# Retention barrier of a scrubbed, error-corrected magnetic array

A magnetic memory holds $M$ = 10⁸ words of $n$ = 137 bits, check bits included. Every $t_s$ = 3600 s each word is read, corrected and written back; this is scrubbing. Over a service life $T$ = 3.6 × 10⁸ s (11.4 years) at most $F$ = 0.01 word failures are to be expected. How large must the mean thermal stability factor of the cells be?

## Premises and conventions

- The stability factor of a cell is $\Delta = E_b/(k_B\Theta)$, with energy barrier $E_b$ and fixed temperature $\Theta$. The letter $T$ is kept for the service life.
- A cell flips in either direction at the rate $\Gamma = f_0 e^{-\Delta}$. The attempt rate is an assumed $f_0$ = 10⁹ s⁻¹.
- Each cell keeps its own $\Delta$ for life. Across cells, $\Delta$ is Gaussian with mean $\mu$ and an assumed standard deviation $s$ = 3. Both the barriers and the flips of different cells are independent.
- The code corrects one wrong bit per word. Two or more wrong bits at a scrub count as one word failure, whether or not the code detects them.
- Scrubbing is instantaneous and adds no errors. A failed word is counted and then restored from a correct copy, so every interval starts without errors. Between scrubs nothing is written.
- "Expected" means averaged over both the thermal flips and the random barriers of manufacture.

The number of scrub intervals is $T/t_s$ = 1.00 × 10⁵.

## A wrong attempt

**This attempt is wrong, and so is its answer. One of its lines contains the error; look for it as you read.**

**W1.** For rare flips, a cell is wrong at the end of an interval with probability
$$p = f_0 t_s e^{-\Delta}.$$

**W2.** The cells have mean stability factor $\mu$, so the flip probability of a typical cell is used for all of them:
$$p = f_0 t_s e^{-\mu}.$$

**W3.** A word has $n(n-1)/2$ pairs of bits. To leading order, it fails in one interval with probability
$$P_2 = \frac{n(n-1)}{2}\,p^2 .$$

**W4.** There are $M$ words and $T/t_s$ intervals, so the expected number of failures is
$$F = M\,\frac{T}{t_s}\,\frac{n(n-1)}{2}\,f_0^2 t_s^2 e^{-2\mu}.$$

**W5.** Solving for the mean gives
$$\mu_{\text{wrong}} = \frac12 \ln\frac{M n(n-1) f_0^2\, T\, t_s}{2F}.$$

With the numbers above, $\mu_{\text{wrong}}$ = 50.8. **This is the wrong answer.**

> **Pause and predict.** Which quantity from the list of premises is missing from W5? Should the answer depend on it?

## The symptom

The standard deviation $s$ has vanished. According to W5, an array of identical cells and an array of widely scattered cells need the same mean.

A population simple enough for hand calculation tests this claim. Let each cell have $\Delta = \mu + s$ or $\Delta = \mu - s$, with probability one half each. The mean is $\mu$ and the standard deviation is $s$, as before.

> **Pause and predict.** The strong cells flip less often than a cell at $\mu$, and the weak cells more often. Do the two changes cancel?

They do not. The average of the Boltzmann factor is
$$\frac{e^{-(\mu+s)} + e^{-(\mu-s)}}{2} = e^{-\mu}\cosh s ,$$
and $\cosh s > 1$ for every $s > 0$. A failure needs two wrong bits, and these belong to two independent cells. The leading-order number of failures therefore grows by the factor $\cosh^2 s$, which is 101 for the assumed $s$. Two arrays with the same mean have different failure counts, so a formula without $s$ cannot serve both.

## The faulty line

The fault is in **W2**. W1 holds for one cell with its own $\Delta$. To pass to the population, its right-hand side must be averaged. W2 averages the exponent instead, which amounts to the false equation
$$\langle e^{-\Delta}\rangle = e^{-\langle\Delta\rangle}.$$

The function $e^{-\Delta}$ is strictly convex. Jensen's inequality then gives $\langle e^{-\Delta}\rangle > e^{-\langle\Delta\rangle}$ whenever $\Delta$ has a spread. W2 thus underestimates the flip probability, and W5 asks for too small a barrier.

The pair count in W3 and the interval count in W4 survive. The repair consists in giving them the right probability.

## The mended derivation

### Step 1: one cell, one interval

Let $q(t)$ be the probability that a cell is wrong at time $t$ after a scrub. Flips occur in both directions at rate $\Gamma$, so
$$\frac{dq}{dt} = \Gamma(1-q) - \Gamma q, \qquad q(0)=0 .$$
The solution at the end of the interval is
$$q = \frac{1-e^{-2x}}{2}, \qquad x = \Gamma t_s = f_0 t_s e^{-\Delta}.$$
For $y \ge 0$ the exponential obeys $1-y \le e^{-y} \le 1-y+y^2/2$. With $y = 2x$ this becomes
$$x - x^2 \le q \le x .$$
For a cell that is slow on the scale $t_s$, meaning $x \ll 1$, the probability is $q \approx x$. This confirms W1.

### Step 2: average over the barriers

> **Pause and predict.** The average of $e^{-\Delta}$ is an integral over a Gaussian. Complete the square in the exponent. Where does the centre of the new Gaussian lie?

The exponent of the integrand is
$$-\Delta - \frac{(\Delta-\mu)^2}{2s^2} = -\frac{\left[\Delta-(\mu-s^2)\right]^2}{2s^2} - \mu + \frac{s^2}{2}.$$
The first term on the right is a Gaussian of the old width, centred at $\mu - s^2$. It integrates to one with the normalisation $1/(s\sqrt{2\pi})$. What remains is
$$\langle e^{-\Delta}\rangle = e^{-\mu + s^2/2}.$$
The leading-order mean error probability of a cell is therefore
$$\bar p = \langle x\rangle = f_0 t_s\, e^{-\mu+s^2/2}.$$

The shifted centre tells which cells matter. Errors come mainly from cells around $\Delta = \mu - s^2$, which lies $s$ standard deviations below the mean. Cells with $\Delta > \mu$ are half of the population, yet their share of $\bar p$ is the part of the shifted Gaussian above $\mu$:
$$\frac12\,\mathrm{erfc}\!\left(\frac{s}{\sqrt2}\right).$$
For the assumed $s$ this share is 0.135 percent. W2 described the array by its average cell, while its errors come from the weak tail.

Which cells cause the errors? For $s$ = 3, the plot compares the distribution of all cells over $\Delta-\mu$ with the distribution of their contributions to $\bar p$, each normalised to unit area. The two curves have the same width, but the contributions are centred 9 below the mean, where few cells lie.

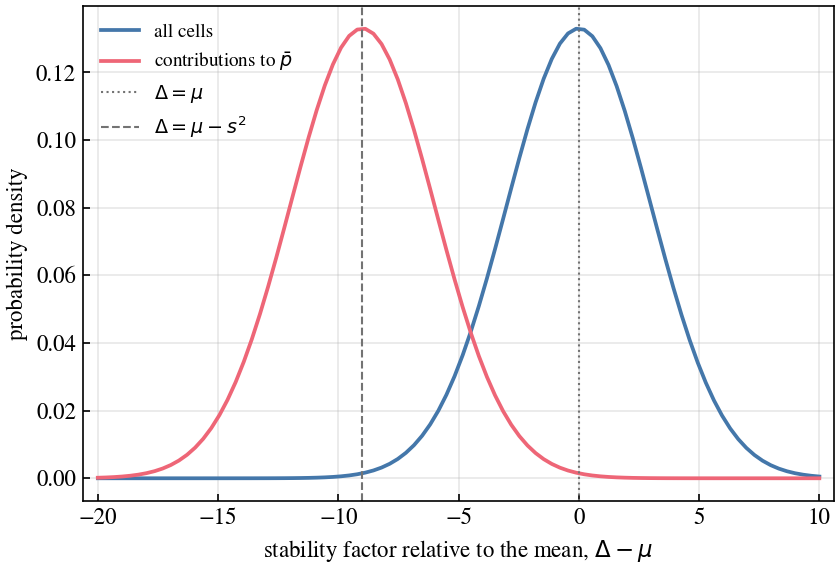

### Step 3: two errors in one word

> **Pause and predict.** A failure involves the product of two error probabilities. Is its average $\langle x\rangle^2$ or $\langle x^2\rangle$?

The two wrong bits sit in different cells $i \ne j$ with independent barriers. The average factorises:
$$\langle x_i x_j\rangle = \langle x_i\rangle\langle x_j\rangle = \bar p^{\,2} = f_0^2 t_s^2\, e^{-2\mu+s^2}.$$
The other choice, $\langle x^2\rangle = f_0^2 t_s^2 e^{-2\mu+2s^2}$, would describe the same cell taken twice. It would double the variability term in the final result.

Let $N$ be the number of wrong bits in a word at a scrub, and let $\bar q = \langle q\rangle$. After averaging over the barriers, the $n$ bits are independent and each is wrong with probability $\bar q$. The expected number of wrong pairs is $\frac{n(n-1)}{2}\bar q^{\,2}$. A word with $N \ge 2$ has at least one wrong pair, and $\bar q \le \bar p$, so the failure probability satisfies
$$P(N\ge2) \le \frac{n(n-1)}{2}\,\bar q^{\,2} \le \frac{n(n-1)}{2}\,\bar p^{\,2}.$$
When flips are rare, the right-hand side is also the leading-order value. The section on the premises below bounds the difference.

### Step 4: all words, all intervals

The barriers of a word stay the same from one interval to the next, so its failures in different intervals are correlated.

> **Pause and predict.** Does this correlation change the expected number of failures?

It does not, because the expectation of a sum is the sum of the expectations, with or without correlation. Adding the contributions of $M$ words and $T/t_s$ intervals gives
$$F = M\,\frac{T}{t_s}\,\frac{n(n-1)}{2}\,f_0^2 t_s^2\,e^{-2\mu+s^2}
= \frac{M n(n-1) f_0^2\,T\,t_s}{2}\,e^{-2\mu+s^2}.$$

### Step 5: solve for the mean

Taking the logarithm and dividing by two,
$$\boxed{\;\mu = \frac{s^2}{2} + \frac12\ln\frac{M n(n-1) f_0^2\,T\,t_s}{2F}\;}$$

For the array above, the variability term is 4.50 and the logarithmic term is 50.8. The required mean is $\mu$ = 55.3. Since Step 3 used upper bounds on the failure probability, this mean keeps the expected number of failures at or below $F$.

## The size of the error

The wrong mean is too small by
$$\mu - \mu_{\text{wrong}} = \frac{s^2}{2},$$
which is 4.50 here.

> **Pause and predict.** By what factor does this shortfall raise the number of failures: $e^{s^2/2}$ or $e^{s^2}$?

Each cell's mean error probability rises by $e^{s^2/2}$. A failure needs two cells, so the failure count rises by the square of that factor, $e^{s^2}$. For the model array this is 8100.

| Quantity | Wrong mean | Mended mean |
|---|---|---|
| Mean stability factor | 50.8 | 55.3 |
| Mean error probability per cell and interval | 2.95 × 10⁻⁸ | 3.28 × 10⁻¹⁰ |
| Expected word failures in the service life | 81.0 | 0.01 |

The designer who trusts W5 expects 0.01 failures and gets 81.0.

Could faster scrubbing rescue the wrong design? At fixed $\mu$ the failure count is proportional to $t_s$: the pair probability falls as $t_s^2$, while the number of intervals grows as $1/t_s$. The interval would have to shrink by the factor $e^{s^2}$, from 3600 s to 0.444 s.

## Checking the premises

The derivation replaced $q$ by $x$ and the failure probability by the expected number of wrong pairs. Both replacements can be bounded.

**Slow cells.** Averaging $x - x^2 \le q \le x$ gives $\bar p\,(1-\varepsilon_1) \le \bar q \le \bar p$ with
$$\varepsilon_1 = \frac{\langle x^2\rangle}{\langle x\rangle} = f_0 t_s\,e^{-\mu+3s^2/2}.$$

**Rare errors.** For every whole number $N \ge 0$,
$$\binom N2 - 2\binom N3 \le \mathbf 1[N\ge2] \le \binom N2 ,$$
where the middle term is 1 if $N \ge 2$ and 0 otherwise. The left side is 0, 0, 1, 1 for $N = 0, 1, 2, 3$. For $N \ge 4$ it is negative, since it equals $\binom N2\left[1-\frac23(N-2)\right]$. Taking expectations, the pair count overstates the failure probability by a relative amount of at most
$$\varepsilon_2 = \frac{2(n-2)}{3}\,\bar p .$$

If both quantities are below one, the true expected number of failures lies between $F(1-\varepsilon_1)^2(1-\varepsilon_2)$ and $F$. At the mended mean, $\varepsilon_1$ = 2.65 × 10⁻⁶ and $\varepsilon_2$ = 2.95 × 10⁻⁸. At the wrong mean they are 2.39 × 10⁻⁴ and 2.65 × 10⁻⁶, so the failure count in the table stands there too.

The dominant cells at $\Delta = \mu - s^2$ have $\Gamma t_s$ = 2.95 × 10⁻⁸ at the mended mean. They are slow on the scale of the scrub interval, as the result requires.

## Two predictions to try

**1. Slower scrubbing.** The array is scrubbed ten times less often, and all other data stay the same. How much must the mean rise?

*Answer.* The interval $t_s$ stands inside the logarithm, which carries the factor one half. The mean rises by $\frac12\ln 10$ = 1.15. The variability term does not change.

**2. No correction.** Now a single wrong bit already makes a word fail, and the scrub restores it from the correct copy. Does the variability term stay at $s^2/2$, or does it change with the number of errors needed?

*Answer.* To leading order a word fails in one interval with probability $n\bar p$. The expected number of failures is
$$F = M\,\frac{T}{t_s}\,n\,f_0 t_s\,e^{-\mu+s^2/2},$$
and therefore
$$\mu = \frac{s^2}{2} + \ln\frac{M n f_0 T}{F}.$$
The variability term is again $s^2/2$. With two errors, the exponent $s^2$ was divided by two on solving for $\mu$; with one error, the exponent is $s^2/2$ from the start. The required mean is now 72.9, so in this model single-error correction with scrubbing lowers it by 17.6.